## Problem: how deep is the trap?

A model n-channel transistor has a SiON gate oxide of thickness $t$ = 5 nm and a metal gate. Near threshold, one oxide trap exchanges single electrons with the channel. The mean capture time $\tau_c$ is the mean time that the trap stays empty, and the mean emission time $\tau_e$ is the mean time that it stays filled. At $T$ = 300 K the made-up readings are:

| $V_G$ (V) | $\tau_c$ (ms) | $\tau_e$ (ms) |
|---|---|---|
| 0.50 | 40 | 10 |
| 0.60 | 11 | 15 |

Between these gate voltages the surface potential $\psi_s$ rises with an assumed constant slope $s = d\psi_s/dV_G$ = 0.2.

**(a)** Find the trap depth $x$, measured from the channel interface towards the gate.

**(b)** Find the error in $x$ if the surface potential is taken as pinned, $s=0$.

**Premises and conventions.** The charge $q$ is positive, and potentials are measured from the neutral, grounded substrate. The channel is in equilibrium with the substrate at a fixed Fermi level $E_F$. The trap exchanges electrons with the channel alone and holds zero or one of them. The oxide has uniform permittivity, and any other charge in it is independent of $V_G$ and varies with depth alone.

## Solution

### Step 1: from times to energy

**Predict:** if the trap level $E_T$ moves down relative to $E_F$, does $\tau_c/\tau_e$ rise or fall?

Let $p$ be the probability that the trap is filled. In the steady state, captures balance emissions:

$$\frac{1-p}{\tau_c}=\frac{p}{\tau_e}\quad\Rightarrow\quad\frac{\tau_c}{\tau_e}=\frac{1-p}{p}.$$

In equilibrium, the filled and empty states have the probability ratio $p/(1-p)=g\,e^{-(E_T-E_F)/kT}$, where $g$ is their degeneracy ratio, taken as independent of $V_G$. Hence

$$\ln\frac{\tau_c}{\tau_e}=\frac{E_T-E_F}{kT}-\ln g .$$

The ratio falls when $E_T$ moves down.

### Step 2: from energy to gate voltage

**Predict:** what fraction of a small change in $V_G$ reaches a trap right at the channel interface? And one right at the gate?

The oxide potential equals $\psi_s$ at $x=0$ and $V_G-V_0$ at $x=t$, where $V_0$ is a constant contact offset. Between these ends it is

$$\varphi(x)=\psi_s+\frac{x}{t}\,(V_G-V_0-\psi_s)+\varphi_\rho(x).$$

The term $\varphi_\rho$ comes from the fixed oxide charge. It vanishes at both interfaces and does not depend on $V_G$. Differentiation gives the fraction

$$\beta\equiv\frac{d\varphi}{dV_G}=s+\frac{x}{t}(1-s).$$

So the fraction is $s$ at the channel interface and 1 at the gate.

An electron has charge $-q$, so its level follows $E_T=\text{const}-q\varphi(x)$. With Step 1,

$$\boxed{\frac{d\ln(\tau_c/\tau_e)}{dV_G}=-\frac{q}{kT}\left[s+\frac{x}{t}(1-s)\right]}$$

For $s=0$ this reduces to $-(q/kT)(x/t)$.

### Step 3: the measured slope

**Predict:** may you use a finite difference between the two readings in place of the derivative?

Yes: with constant $s$, the right-hand side is constant, so $\ln(\tau_c/\tau_e)$ is linear in $V_G$. The ratios are 4 at the lower voltage and 0.733 at the higher one. Therefore

$$-\frac{\Delta\ln(\tau_c/\tau_e)}{\Delta V_G}=\frac{\ln(4/0.733)}{0.100\ \text{V}}=16.964\ \text{V}^{-1}.$$

The thermal voltage is $kT/q$ = 0.025852 V. Multiplying the two cancels the volts:

$$\beta=16.964\ \text{V}^{-1}\times 0.025852\ \text{V}=0.4386.$$

### Step 4: the depth

**Predict:** part of $\beta$ comes from the moving surface potential. Will removing it make the trap look shallower or deeper?

Solve $\beta=s+(x/t)(1-s)$ for $x$:

$$x=t\,\frac{\beta-s}{1-s}=5\ \text{nm}\times\frac{0.4386-0.2}{1-0.2}=1.49\ \text{nm}.$$

**Answer (a):** the trap lies 1.49 nm from the channel.

### Step 5: the cost of pinning

Setting $s=0$ gives the apparent depth

$$x_{\text{pin}}=t\beta=5\ \text{nm}\times 0.4386=2.19\ \text{nm}.$$

Substituting $\beta$ gives the error in closed form:

$$x_{\text{pin}}-x=s\,(t-x)=0.70\ \text{nm}.$$

**Answer (b):** pinning overestimates the depth by 0.70 nm.

**Last prediction:** where would the pinned formula place a trap that sits at $x=0$?

The error is then $st$, so it would place the trap 1 nm inside the oxide.

The fraction $\beta$ of a small gate-voltage change that reaches the trap is plotted against trap depth for $t$ = 5 nm, with $s$ = 0.2 and with the surface potential pinned, $s=0$. The measured $\beta$ = 0.4386 meets the two lines at 1.49 nm and 2.19 nm, and the horizontal distance between these crossings is the error from pinning. The lines converge towards the gate, so the error is largest for a trap at the channel interface.

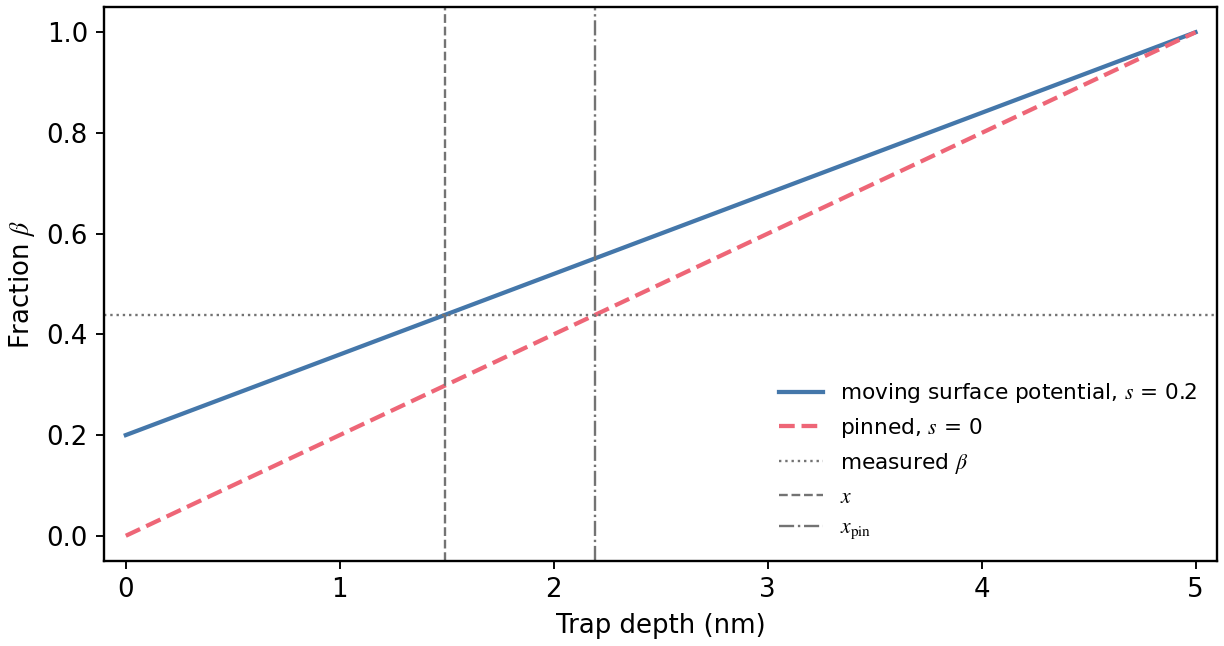

